# Body and surface currents of an accumulation-mode film: a model with two donor sheets

**Student:** My transistor is an n-type In$_2$O$_3$ film, 5 nm thick, with 2 × 10¹⁹ electrons per cm$^3$, under 10 nm of HfO$_2$ and one gate. I want the current through the body of the film and the current along its surface. Where do I start?

**Lecturer:** With the premises.

- The donors have uniform density $N$, are all ionized, and equal the electron density of the neutral film.
- The back is neutral: no field enters the film from behind.
- The emptied part of the film holds no electrons, the rest is neutral, and the edge between them is sharp. Thermal and kinetic energy of the electrons are left out.
- The vertical field problem is solved separately at each position $y$ along the channel (gradual channel).
- Mobilities are constant and the current is drift.

The relative permittivities are assumed: 9 for the film and 20 for the gate oxide. So are the body mobility $\mu_b=$ 20 cm$^2$/(V s), the surface mobility $\mu_s=$ 10 cm$^2$/(V s) and the ratio $W/L=$ 10. The currents and voltages we compute therefore belong to this model transistor.

**Student:** And the signs?

**Lecturer:** The source is at zero, the drain at $V_D\ge 0$, and the local channel potential $V(y)$ runs from 0 to $V_D$. The flat-band voltage $V_{FB}$ is the gate voltage that leaves the film at the source without field. Define

$$u = V_{FB}+V-V_G .$$

Positive $u$ means depletion at that position, negative $u$ means accumulation. $C$ is the oxide capacitance per area, $\varepsilon$ the film permittivity, $t$ the film thickness, and $Q_0=qNt$ the mobile charge per area of the full film, in magnitude.

## The continuous film

**Student:** In depletion, an emptied layer of depth $x_d$ has charge $qNx_d$ per area. How does $u$ divide?

**Lecturer:** The oxide takes $qNx_d/C$. In the film the field has magnitude $qN(x_d-x)/\varepsilon$ at depth $x$, and its integral from 0 to $x_d$ is $qNx_d^2/(2\varepsilon)$. So

$$u=\frac{qNx_d}{C}+\frac{qNx_d^2}{2\varepsilon},\qquad
x_d=-\frac{\varepsilon}{C}+\sqrt{\left(\frac{\varepsilon}{C}\right)^2+\frac{2\varepsilon u}{qN}} .$$

The positive root is taken because $x_d=0$ at $u=0$. With the emptied fraction $f=x_d/t$ and the two voltages

$$V_o=\frac{Q_0}{C},\qquad V_b=\frac{Q_0t}{2\varepsilon},$$

the same law reads $u=V_of+V_bf^2$. The film closes at $f=1$, where $u$ equals

$$V_c=V_o+V_b=\frac{qNt}{C}+\frac{qNt^2}{2\varepsilon}.$$

Here $V_o$ is 0.905 V, $V_b$ is 0.503 V, and $V_c$ is 1.41 V.

**Student:** So at $V_G=V_{FB}-V_c$ the film is closed at the source. What flows before that?

**Lecturer:** At each $y$ the body current is $W\mu_bQ_0(1-f)\,dV/dy$. Let $I_b$ be its average along the channel. Without accumulation the body current is the same at every $y$, and $I_b$ is that current. Integrating over the length $L$ and dividing by $L$ gives

$$I_b=\mu_b\frac{W}{L}\int_0^{V_D}Q_0(1-f)\,dV=qN\mu_b\frac{W}{L}\int_0^{V_D}(t-x_d)\,dV .$$

Where $u<0$ we set $x_d=0$, and where $u>V_c$ we set $x_d=t$. Once the drain end has closed, a larger $V_D$ adds nothing to the integral, and the current is saturated.

## Why one sheet is too few

**Student:** That is a continuum of donors. Can I replace it by something I can count on my fingers? Put all the donors in one sheet at depth $x_1$.

**Lecturer:** Try it, and ask two things of it: the closing voltage of the film, and the saturated current of the film at $V_G=V_{FB}$. Let $D$ be the emptied charge per area, so $f=D/Q_0$. The field between the interface and the sheet is $D/\varepsilon$, hence $u=D(1/C+x_1/\varepsilon)$.

**Student:** At $D=Q_0$ this gives $V_o+Q_0x_1/\varepsilon$. It equals $V_c$ for $x_1=t/2$. The sheet sits in the middle.

**Lecturer:** Now the current. At $V_G=V_{FB}$ we have $u=V$, and saturation needs $\int(1-f)\,du$ from open to closed. For the film,

$$\int_0^1(1-f)(V_o+2V_bf)\,df=\frac{V_o}{2}+\frac{V_b}{3}.$$

For your sheet the slope $du/df$ is constant, and the integral is $V_o/2+Q_0x_1/(2\varepsilon)=V_o/2+V_bx_1/t$.

**Student:** Then the current wants $x_1=t/3$, while the closing voltage wants $t/2$. One sheet cannot satisfy both.

**Lecturer:** So the smallest sheet model that meets both demands has at least two sheets.

## Two sheets, solved

**Student:** Two sheets, then, each with half the donors, at depths $x_1<x_2$. Which one empties first? Could both lose electrons together?

**Lecturer:** Suppose the deep sheet were missing electrons while the shallow one still had some. The positive charge of the deep sheet would put it at a higher potential than the shallow one, and electrons would move from the shallow sheet to the deep one. In equilibrium the shallow sheet therefore empties first.

For $D\le Q_0/2$ the field ends at the shallow sheet:

$$u=\frac{D}{C}+\frac{Dx_1}{\varepsilon}.$$

For $D\ge Q_0/2$ the field is $D/\varepsilon$ down to $x_1$ and $(D-Q_0/2)/\varepsilon$ from $x_1$ to $x_2$, so

$$u=\frac{D}{C}+\frac{1}{\varepsilon}\left[\frac{Q_0}{2}x_1+\left(D-\frac{Q_0}{2}\right)x_2\right].$$

**Student:** Closing at $D=Q_0$ gives $V_o+Q_0(x_1+x_2)/(2\varepsilon)$. To match the film I need $x_1+x_2=t$.

**Lecturer:** For the current, integrate by parts. The boundary terms vanish because $u=0$ at $f=0$ and $1-f=0$ at $f=1$:

$$\int(1-f)\,du=\int_0^1u\,df .$$

With the two expressions for $u$ the right side becomes

$$\frac{V_o}{2}+\frac{Q_0}{8\varepsilon}\,(3x_1+x_2)=\frac{V_o}{2}+\frac{V_b}{4t}\,(3x_1+x_2).$$

Setting this equal to $V_o/2+V_b/3$ requires $3x_1+x_2=4t/3$.

**Student:** Subtract the first condition: $2x_1=t/3$. So

$$x_1=\frac{t}{6},\qquad x_2=\frac{5t}{6}.$$

In my film that is 0.833 nm and 4.17 nm below the oxide. The oxide capacitance has dropped out.

**Lecturer:** So the same positions serve for any gate oxide, any doping and any film permittivity. Insert them, and the model is a broken line:

$$u=V_of+V_b\,b(f),\qquad
b(f)=\begin{cases}\dfrac{f}{3}, & 0\le f\le\frac12\\ \dfrac{5f-2}{3}, & \frac12\le f\le1.\end{cases}$$

Its inverse needs no square root:

$$f=\frac{u}{V_o+V_b/3}\quad\text{up to the kink},\qquad
f=\frac{u+2V_b/3}{V_o+5V_b/3}\quad\text{beyond it}.$$

The kink, where the shallow sheet has just run empty, lies at $u=V_o/2+V_b/6$, here 0.536 V.

## Did we merely fit two numbers?

**Student:** I object. There were two free depths and two demands. Why should the model say anything about the voltages in between?

**Lecturer:** Compare the two laws at equal $f$. The oxide term is common, and the rest factorizes:

$$f^2-b(f)=\begin{cases}f\left(f-\frac13\right), & f\le\frac12\\ (f-1)\left(f-\frac23\right), & f\ge\frac12.\end{cases}$$

**Student:** It vanishes at 0, 1/3, 2/3 and 1. We asked for 0 and 1. The two in the middle came by themselves.

**Lecturer:** At those four fractions the sheets and the film need the same voltage for the same charge. Between them the largest difference is at $f=1/2$, where it is $\frac12\cdot\frac16\,V_b$, here 41.9 mV. The minima of the two parabolas lie at $f=1/6$ and $f=5/6$ and reach $-\left(\frac16\right)^2V_b$.

The broken line of the two sheets crosses the film's parabola at $f=1/3$ and $f=2/3$ and meets it at both ends, while the line of a single sheet at $t/2$ meets it only at the ends and runs well above it in between. Plotted against $f$ is the voltage across the film alone, $u-V_of$, for your film with a thickness of 5 nm, 2 × 10¹⁹ donors per cm$^3$ and a relative permittivity of 9.

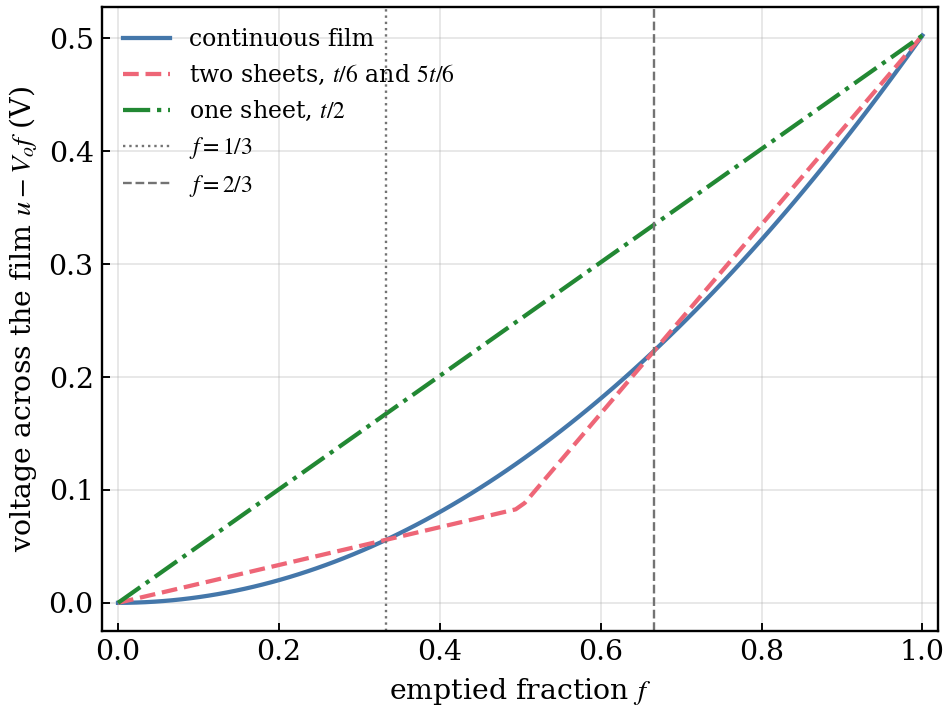

**Student:** I measure currents. How far apart can those be?

**Lecturer:** Let the source start at $u_S=V_{FB}-V_G$, between 0 and $V_c$, with emptied fraction $f_S$, and define

$$K(f_S)=\int_{f_S}^1(1-f)\frac{du}{df}\,df .$$

The saturated body current is $\mu_b(W/L)Q_0K(f_S)$. For the film,

$$K_{\text{film}}=\frac{V_o}{2}(1-f_S)^2+V_b\left(\frac13-f_S^2+\frac23f_S^3\right).$$

For the sheets,

$$K_{\text{sheets}}=\begin{cases}\dfrac{V_o}{2}(1-f_S)^2+\dfrac{V_b}{6}\left[(1-f_S)^2+1\right], & f_S\le\frac12\\ \left(\dfrac{V_o}{2}+\dfrac{5V_b}{6}\right)(1-f_S)^2, & f_S\ge\frac12.\end{cases}$$

Below saturation, subtract the value at the drain: $I_b=\mu_b(W/L)Q_0[K(f_S)-K(f_D)]$.

**Student:** And the worst case for the saturated current?

**Lecturer:** At fixed $u_S$ each $K$ obeys $dK/du_S=-(1-f_S)$. The difference $\Delta=K_{\text{film}}-K_{\text{sheets}}$ is therefore stationary where both models have the same $f_S$ at the same gate voltage. Inside the interval those are the crossings at 1/3 and 2/3. At the ends $\Delta=0$.

At a crossing the boundary terms of the integration by parts cancel in $\Delta$. For $f_S=2/3$ this leaves

$$\Delta=V_b\int_{2/3}^1(f-1)\left(f-\tfrac23\right)df=-\frac{V_b}{6}\left(\frac13\right)^3 .$$

The integral of $f^2-b$ over the first third has the same value, and over the whole interval it is zero. So at $f_S=1/3$ the difference is $+\frac{V_b}{6}\left(\frac13\right)^3$.

**Student:** Then, relative to the saturated body current at flat band, the error stays below what?

**Lecturer:** Divide by $V_o/2+V_b/3$. Since $V_o>0$, the ratio is below $\frac12\left(\frac13\right)^3$ for every choice of parameters. With our parameters it is 0.50 percent. The saturated body currents are:

| emptied fraction at source | $V_G-V_{FB}$ (V) | film (µA) | two sheets (µA) |
|---|---|---|---|
| 0 | 0 | 198.6 | 198.6 |
| 1/3 | −0.357 | 104.2 | 103.2 |
| 2/3 | −0.827 | 30.0 | 31.0 |
| 1 | −1.41 | 0 | 0 |

The two middle rows are the worst cases. The film carries more at 1/3 and less at 2/3, by 0.99 µA each time.

**Student:** You chose those gate voltages. Let me choose: gate 0.4 V below flat band, drain at 0.5 V, no saturation.

**Lecturer:** Then $u$ runs from 0.4 V at the source to 0.900 V at the drain, across the kink. The square root gives emptied fractions 0.367 and 0.713 for the film. The broken line gives 0.373 and 0.709 for the sheets. The differences of $K$ then give 72.6 µA for the film and 70.7 µA for the sheets.

For any drain voltage the error is a difference of two values of $\Delta$, so it is at most twice the worst saturated error.

## Above flat band

**Student:** Now I raise the gate above $V_{FB}$. Both sheets are full. Where do the extra electrons go? Into the shallow sheet?

**Lecturer:** The model gets a third site, at the oxide interface, without donors. With the gate positive relative to the film, the potential falls with depth, so an extra electron in a donor sheet would move to the interface. There it ends the field, and the donor sheets stay neutral. In the continuous film the extra electrons also sit at the interface, by the same argument.

With $G=V_G-V_{FB}>0$, the surface charge per area has magnitude

$$Q_s=C(G-V)\quad\text{for }V<G,$$

and it is zero for $V\ge G$.

**Student:** Some MOSFET formulas have $C(G-mV)$, with a body factor $m$. Why is there none here?

**Lecturer:** A factor different from 1 needs another charge that changes with $V$ and takes part of the gate's field. Where the surface is accumulated, $x_d=0$ and the body is neutral at every $V$. The interface charge alone answers the gate, so $m=1$. At each $y$ the surface current is $W\mu_sQ_s\,dV/dy$. With accumulation only the sum of body and surface current is the same at every $y$. So let $I_s$, like $I_b$, be the average along the channel; then $I_b+I_s$ is the total current at every $y$. Integrating $\mu_sQ_s$ over $V$ gives

$$I_s=\mu_sC\frac{W}{L}\left(GV_D-\frac{V_D^2}{2}\right)\quad(V_D\le G),\qquad
I_s=\frac{\mu_sC}{2}\frac{W}{L}G^2\quad(V_D\ge G).$$

**Student:** Does the body current saturate at $V_D=G$ too?

**Lecturer:** No. At that drain voltage the drain end is at flat band, with the whole film open. From there on the channel has an accumulated stretch near the source and a depleted stretch near the drain. The body closes at the drain when $V_D=G+V_c$. The accumulated stretch contributes $Q_0G$ to the body integral, and the depleted stretch contributes the closing integral we already have:

$$I_b=\mu_b\frac{W}{L}Q_0\left(G+\frac{V_o}{2}+\frac{V_b}{3}\right)\quad(V_D\ge G+V_c).$$

**Student:** So that is where the second demand pays off. The sheets were placed to give this very closing integral.

**Lecturer:** Yes. For every $V_G\ge V_{FB}$ the saturated total current of the sheets equals that of the film exactly. It is also equal for $V_D\le G$, where both models have a full body and the same surface charge. Take $G=$ 0.5 V. $I_s$ saturates at $V_D=$ 0.5 V and $I_b$ at 1.91 V. Beyond that, averaged along the channel, the surface carries 22.1 µA and the body 358.9 µA; the total is 381.0 µA at every position, in either model.

## The p-type film

**Student:** My silicon-on-insulator notes use a p film. Must I start again?

**Lecturer:** Reverse the sign of every charge and every voltage. Holes carry the current, $V$ runs from 0 down to a negative $V_D$, and $u$ becomes $V_G-V_{FB}-V$. With acceptor density $N_A$, film thickness $t_{si}$, film permittivity $\varepsilon_{si}$ and front oxide capacitance $C_{ox1}$,

$$x_d(V)=-\frac{\varepsilon_{si}}{C_{ox1}}+\sqrt{\left(\frac{\varepsilon_{si}}{C_{ox1}}\right)^2+\frac{2\varepsilon_{si}(V_G-V_{FB}-V)}{qN_A}},$$

$$|I_b|=qN_A\mu_b\frac{W}{L}\int_{V_D}^{0}(t_{si}-x_d)\,dV .$$

The film closes at the source when

$$V_G-V_{FB}=\frac{qN_At_{si}}{C_{ox1}}+\frac{qN_At_{si}^2}{2\varepsilon_{si}},$$

and the square-law surface current is added when $V_G$ is below $V_{FB}$.

**Student:** And the two sheets?

**Lecturer:** They hold acceptors instead of donors and stay at $t_{si}/6$ and $5t_{si}/6$, because the two conditions that placed them contain no sign of charge. They reproduce the closing voltage, the saturated current at flat band and the accumulation regime in saturation exactly. Between flat band and closing, the saturated current keeps the bound we derived.